\section{The result}

A defect with the three charge states $0$, $+$ and $++$ has negative $U$ when
\begin{equation}
U = E(0)+E(++)-2E(+) < 0 ,
\label{eq:U}
\end{equation}
where $E(q)$ is the energy of the defect in charge state $q$. Let $g_0$, $g_+$ and $g_{++}$ be the numbers of microstates of the three charge states, and define
\begin{equation}
g=\frac{g_+}{\sqrt{g_0\,g_{++}}},\qquad
r=g\,\exp\!\left(-\frac{|U|}{2kT}\right).
\label{eq:r}
\end{equation}
In thermal equilibrium the share $f_+$ of defects in the middle state obeys
\begin{equation}
f_+\le\frac{r}{2+r}
\label{eq:bound}
\end{equation}
at every position of the Fermi level. Equality holds at one Fermi level, the one at which the populations of $0$ and $++$ are equal. This page derives the bound, the full dependence of $f_+$ on the Fermi level, and the consequences for a model of the silicon vacancy at room temperature.

\section{Premises and conventions}

\begin{itemize}
\item The defects sit on fixed sites and do not interact with each other.
\item They exchange electrons with a reservoir at temperature $T$ and Fermi level $E_F$. Here $E_F$ means the chemical potential of the electrons, and $k$ is the Boltzmann constant.
\item Electron energies and $E_F$ are measured from the top of the valence band.
\item $E(q)$ is the energy after the lattice around the defect has relaxed in charge state $q$. It does not depend on $E_F$.
\item All $g_q$ microstates of charge state $q$ have the energy $E(q)$. They differ in spin or in the orientation of the relaxed structure. Microstates at other energies are left out.
\item Lattice vibrations contribute the same factor to the weight of each charge state, so this factor cancels in every share.
\item The charge states are $0$, $+$ and $++$. A later section adds further ones.
\end{itemize}

In units of the elementary charge, the charge $q$ takes the values $0$, $1$ and $2$. A defect in state $+$ has one electron fewer than a neutral defect, and a defect in state $++$ has two fewer.

\section{Weights of the charge states}

Let the neutral defect contain $n_0$ electrons. In charge state $q$ it contains $n_0-q$. The grand canonical weight of one microstate with energy $E$ and electron number $n$ is $\exp[-(E-nE_F)/kT]$. Summing over the $g_q$ microstates of charge state $q$ gives
\begin{equation}
g_q\exp\!\left(-\frac{E(q)-(n_0-q)E_F}{kT}\right)
=\exp\!\left(\frac{n_0E_F}{kT}\right)
g_q\exp\!\left(-\frac{E(q)+qE_F}{kT}\right).
\end{equation}
The first factor on the right is the same for all three charge states. It cancels when shares are formed, and the weights can be taken as
\begin{align}
w_0&=g_0\,e^{-E(0)/kT},\nonumber\\
w_+&=g_+\,e^{-[E(+)+E_F]/kT},\label{eq:w}\\
w_{++}&=g_{++}\,e^{-[E(++)+2E_F]/kT}.\nonumber
\end{align}
The shares are
\begin{equation}
f_q=\frac{w_q}{w_0+w_++w_{++}} .
\label{eq:share}
\end{equation}
The total concentration of defects does not appear in them. At given $T$ and $E_F$ the shares are therefore the same whether that total is fixed or is itself set by equilibrium.

A rise of $E_F$ lowers $w_+$ relative to $w_0$, and it lowers $w_{++}$ relative to $w_+$. The middle state thus gains on one neighbour while it loses to the other. The bound follows from a combination of weights in which these two effects cancel.

\section{A quotient free of the Fermi level}

Multiply the two outer weights and divide by the square of the middle one. From \eqref{eq:w},
\begin{equation}
\frac{w_0w_{++}}{w_+^2}
=\frac{g_0g_{++}}{g_+^2}
\exp\!\left(-\frac{E(0)+E(++)+2E_F-2E(+)-2E_F}{kT}\right).
\end{equation}
The terms in $E_F$ cancel. The remaining energies form $U$, and the multiplicities form $1/g^2$:
\begin{equation}
\frac{w_0w_{++}}{w_+^2}
=\frac{1}{g^2}\,e^{-U/kT}
=\frac{1}{g^2}\,e^{|U|/kT}
=\frac{1}{r^2}.
\label{eq:quotient}
\end{equation}
The second equality uses $U=-|U|$, and the third uses the definition \eqref{eq:r}. All weights are positive, so the square root gives
\begin{equation}
w_+=r\sqrt{w_0w_{++}} .
\label{eq:wplus}
\end{equation}

Equation \eqref{eq:quotient} is the law of mass action for the exchange of one electron between two defects,
\begin{equation}
V^{+}+V^{+}\rightleftharpoons V^{0}+V^{++},
\end{equation}
written here for a vacancy $V$. The energy changes by $U$ from left to right. For negative $U$ the exchange releases $|U|$ per pair of defects in state $+$. The equilibrium constant is $1/r^2$, so a small $r$ puts the equilibrium on the right-hand side.

\section{The bound}

The square of a real number is not negative. Hence
\begin{equation}
0\le\left(\sqrt{w_0}-\sqrt{w_{++}}\right)^2
=w_0+w_{++}-2\sqrt{w_0w_{++}} ,
\end{equation}
and with \eqref{eq:wplus}
\begin{equation}
w_0+w_{++}\ge 2\sqrt{w_0w_{++}}=\frac{2w_+}{r}.
\label{eq:amgm}
\end{equation}
Insert this lower limit in the denominator of \eqref{eq:share}. A smaller positive denominator makes the fraction larger, so
\begin{equation}
f_+=\frac{w_+}{w_++(w_0+w_{++})}
\le\frac{w_+}{w_++2w_+/r}
=\frac{r}{2+r}.
\end{equation}
This is \eqref{eq:bound}. Equality requires $\sqrt{w_0}=\sqrt{w_{++}}$, that is, equal populations of $0$ and $++$. At that point
\begin{equation}
f_0=f_{++}=\frac{1}{2+r},\qquad f_+=\frac{r}{2+r},
\label{eq:atmax}
\end{equation}
and the three shares add up to one.

The proof used the sign of $U$ in one place, the replacement of $U$ by $-|U|$. With $r=g\,e^{U/2kT}$ the same steps hold for either sign.

\section{Where the maximum lies}

Setting $w_0=w_{++}$ in \eqref{eq:w} and taking logarithms gives
\begin{equation}
\ln g_0-\frac{E(0)}{kT}=\ln g_{++}-\frac{E(++)+2E_F}{kT}.
\end{equation}
The solution is the Fermi level of the maximum,
\begin{equation}
E_F^{*}=\frac{E(0)-E(++)}{2}+\frac{kT}{2}\ln\frac{g_{++}}{g_0}.
\label{eq:EF}
\end{equation}
The energy and the multiplicity of the middle state do not enter. They set the height of the maximum through $r$ and leave its position unchanged.

It is useful to express $E_F^{*}$ through transition levels. Define them as the Fermi levels at which the energies $E(q)+qE_F$ of two neighbouring charge states are equal:
\begin{equation}
\varepsilon(+/0)=E(0)-E(+),\qquad
\varepsilon(++/+)=E(+)-E(++).
\label{eq:levels}
\end{equation}
Their difference is
\begin{equation}
\varepsilon(+/0)-\varepsilon(++/+)=E(0)+E(++)-2E(+)=U ,
\label{eq:Ulevels}
\end{equation}
so negative $U$ means that $\varepsilon(+/0)$ lies below $\varepsilon(++/+)$. Their sum is $E(0)-E(++)$, and \eqref{eq:EF} becomes
\begin{equation}
E_F^{*}=\frac{\varepsilon(+/0)+\varepsilon(++/+)}{2}
+\frac{kT}{2}\ln\frac{g_{++}}{g_0}.
\label{eq:EFlevels}
\end{equation}
The maximum sits midway between the two transition levels, apart from a shift that vanishes when $g_0=g_{++}$.

\section{The full curve}

Measure the Fermi level from the maximum in units of $kT$,
\begin{equation}
x=\frac{E_F-E_F^{*}}{kT}.
\end{equation}
From \eqref{eq:w} and \eqref{eq:EF}, the ratio of the outer weights is $w_{++}/w_0=e^{-2x}$. With the abbreviation $s=\sqrt{w_0w_{++}}$ this means
\begin{equation}
w_0=s\,e^{x},\qquad w_+=s\,r,\qquad w_{++}=s\,e^{-x}.
\label{eq:sx}
\end{equation}
The common factor $s$ cancels in the shares:
\begin{equation}
f_0=\frac{e^{x}}{r+2\cosh x},\qquad
f_+=\frac{r}{r+2\cosh x},\qquad
f_{++}=\frac{e^{-x}}{r+2\cosh x}.
\label{eq:curve}
\end{equation}
The slope of the middle share is
\begin{equation}
\frac{df_+}{dx}=-\frac{2r\sinh x}{(r+2\cosh x)^2}.
\end{equation}
It is positive for $x<0$, zero at $x=0$ and negative for $x>0$. The maximum is therefore unique, and its value is $r/(2+r)$, in agreement with the bound.

\paragraph{Width.} The share has half its largest value where $r+2\cosh x=2(r+2)$, that is, where $\cosh x=2+r/2$. The full width of the peak at half height, on the scale of the Fermi level, is
\begin{equation}
\Delta E_F=2kT\,\operatorname{arcosh}\!\left(2+\frac r2\right).
\label{eq:width}
\end{equation}

\paragraph{Mean charge.} In units of the elementary charge the mean charge per defect is
\begin{equation}
\langle q\rangle=f_++2f_{++}=1+f_{++}-f_0
=1-\frac{2\sinh x}{r+2\cosh x}.
\label{eq:mean}
\end{equation}
The second step uses $f_0+f_++f_{++}=1$. The mean charge equals one at $x=0$ and at no other Fermi level. A mean charge of one thus marks the maximum of $f_+$, but it does not show that most defects are in state $+$. By \eqref{eq:atmax}, the fraction $2/(2+r)$ of them is then in the two outer states.

\section{Can the middle state be the most populated one?}

By \eqref{eq:sx} the larger of the two outer weights is $s\,e^{|x|}$. The middle state has the largest weight when $r>e^{|x|}$. Two cases follow.

\begin{itemize}
\item For $r<1$ the condition fails at every Fermi level, because $e^{|x|}\ge1$. The most populated state is $++$ below $E_F^{*}$ and $0$ above it. The bound gives $f_+<1/3$.
\item For $r>1$ the middle state is the most populated one in the window $|E_F-E_F^{*}|<kT\ln r$.
\end{itemize}

In terms of energies, $r<1$ reads
\begin{equation}
|U|>2kT\ln g .
\label{eq:criterion}
\end{equation}
If $g\le1$, every negative $U$ satisfies this condition. If $g>1$, a negative $U$ alone is not sufficient, and $|U|$ has to exceed $2kT\ln g$.

The same criterion appears in the Fermi levels at which neighbouring populations are equal. Setting $w_0=w_+$ and $w_+=w_{++}$ in \eqref{eq:w} gives
\begin{align}
\mu_{+/0}&=\varepsilon(+/0)+kT\ln\frac{g_+}{g_0},\nonumber\\
\mu_{++/+}&=\varepsilon(++/+)+kT\ln\frac{g_{++}}{g_+}.
\label{eq:mus}
\end{align}
Subtraction, with \eqref{eq:Ulevels} and the definition of $g$, yields
\begin{equation}
\mu_{+/0}-\mu_{++/+}=U+2kT\ln g=2kT\ln r .
\label{eq:order}
\end{equation}
For $r<1$ the level $\mu_{+/0}$ lies below $\mu_{++/+}$. The levels of equal energy are in inverted order for $U<0$; the levels of equal population are in inverted order for $r<1$.

\section{Further charge states}

Suppose the defect can also take other charge states, for example negative ones, with total weight $w'\ge0$. The share of state $+$ among all defects is then
\begin{equation}
\frac{w_+}{w_0+w_++w_{++}+w'}
\le\frac{w_+}{w_0+w_++w_{++}}
\le\frac{r}{2+r}.
\label{eq:more}
\end{equation}
The bound survives. For $w'>0$ the first inequality is strict, so the limit is not reached. The position of the maximum can also move, because $w'$ depends on $E_F$.

\section{Temperature}

Let $U$ and the multiplicities be independent of temperature. Differentiating the largest share with respect to $T$ gives
\begin{equation}
\frac{d}{dT}\,\frac{r}{2+r}
=\frac{2}{(2+r)^2}\,\frac{dr}{dT}
=\frac{r\,|U|}{(2+r)^2\,kT^2}>0 ,
\end{equation}
since $dr/dT=r|U|/(2kT^2)$. The largest share rises with temperature. It tends to zero for $T\to0$ and to $g/(2+g)$ for $T\to\infty$.

For $g>1$ the factor $r$ passes through one at the temperature
\begin{equation}
T_1=\frac{|U|}{2k\ln g}.
\label{eq:T1}
\end{equation}
Below $T_1$ the middle state is not the most populated one at any Fermi level. Above $T_1$ it is the most populated one in the window given earlier.

\section{From a known share to a limit on $|U|$}

The bound can be read in the other direction. Suppose that the share $f_+$ is known at some Fermi level, which need not be that of the maximum. Solving $f_+\le r/(2+r)$ for $r$ gives
\begin{equation}
r\ge\frac{2f_+}{1-f_+}.
\end{equation}
The definition \eqref{eq:r} gives $|U|=2kT\ln(g/r)$, which falls as $r$ grows. Therefore
\begin{equation}
|U|\le2kT\ln\frac{g\,(1-f_+)}{2f_+},
\label{eq:inverse}
\end{equation}
with equality if $f_+$ was taken at the maximum. By \eqref{eq:more} the inequality also holds when further charge states are present.

\section{Illustration: a model of the silicon vacancy at room temperature}

\paragraph{Inputs.} The temperature is 300 K. The model assumes the transition levels $\varepsilon(+/0)=$ 0.05 eV and $\varepsilon(++/+)=$ 0.15 eV above the valence-band top. It also assumes the multiplicities $g_0=$ 3, $g_+=$ 6 and $g_{++}=$ 1. These correspond to three equivalent directions of distortion in the states $0$ and $+$, an undistorted state $++$, and a spin doublet in the state $+$. The band gap of silicon is 1.12 eV at 300 K (compiled value, Wing 2021). All results below are those of the model.

\paragraph{Height of the maximum.} Equation \eqref{eq:Ulevels} gives $U=$ −0.100 eV, and $kT$ is 25.9 meV. The multiplicities give $g=$ 3.46. With \eqref{eq:r} this leads to $r=$ 0.501, and the largest share of the middle state is
\[
\frac{r}{2+r}=\text{0.200}.
\]
With all multiplicities set to one, the same $U$ would give 0.0674. The multiplicities of the model thus raise the limit.

\paragraph{Position and width.} From \eqref{eq:EFlevels} the maximum lies at $E_F^{*}=$ 0.0858 eV above the valence-band top. This is inside the band gap, so a Fermi level in the gap can reach the maximum. The full width at half height from \eqref{eq:width} is 75.0 meV.

\paragraph{Populations.} Equation \eqref{eq:curve} gives the shares at four Fermi levels:

\begin{center}
\begin{tabular}{lcccc}
\hline
Fermi level & $E_F$ (eV) & $f_0$ & $f_+$ & $f_{++}$\\
\hline
valence-band top & 0 & 0.0013 & 0.0178 & 0.9809\\
$\varepsilon(+/0)$ & 0.05 & 0.0528 & 0.1055 & 0.8417\\
$E_F^{*}$ & 0.0858 & 0.3999 & 0.2002 & 0.3999\\
$\varepsilon(++/+)$ & 0.15 & 0.9535 & 0.0399 & 0.0066\\
\hline
\end{tabular}
\end{center}

In the third row the mean charge is one, yet the fraction 0.800 of the vacancies is in the states $0$ and $++$.

Which charge state is the most populated one at each Fermi level? The plot shows the three shares from \eqref{eq:curve} at 300 K, with the transition levels fixed at 0.05 eV and 0.15 eV and the multiplicities $g_0=$ 3, $g_+=$ 6 and $g_{++}=$ 1. The state $++$ leads below $E_F^{*}$ and the state $0$ above it, while $f_+$ touches its bound where the other two curves cross and is nowhere the largest share.

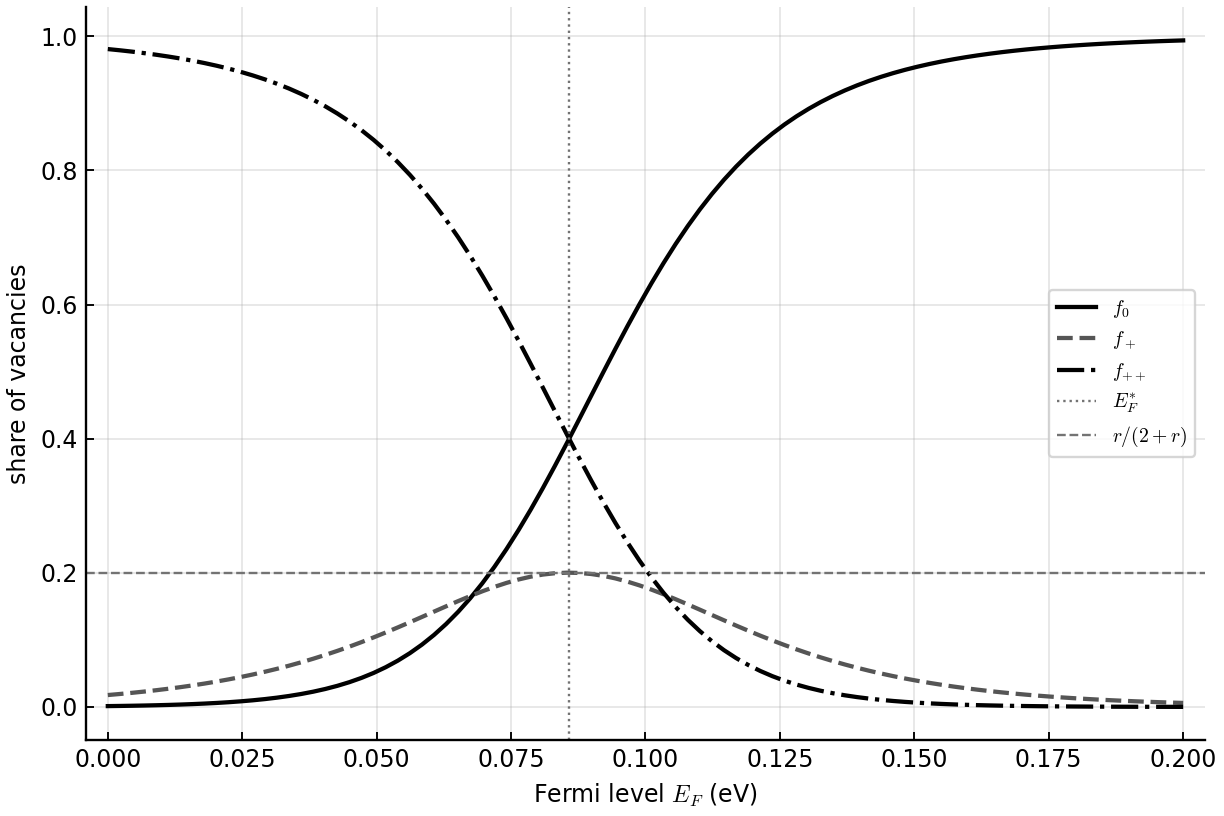

\paragraph{Order of the states.} Since $r<1$, the state $+$ is not the most populated one at any Fermi level. Equation \eqref{eq:mus} shows the same: $\mu_{+/0}=$ 0.0679 eV lies below $\mu_{++/+}=$ 0.104 eV. If $U$ and the multiplicities are kept fixed, \eqref{eq:T1} gives $T_1=$ 467 K. Room temperature lies below this value, and the largest share of the middle state in the model stays below one third.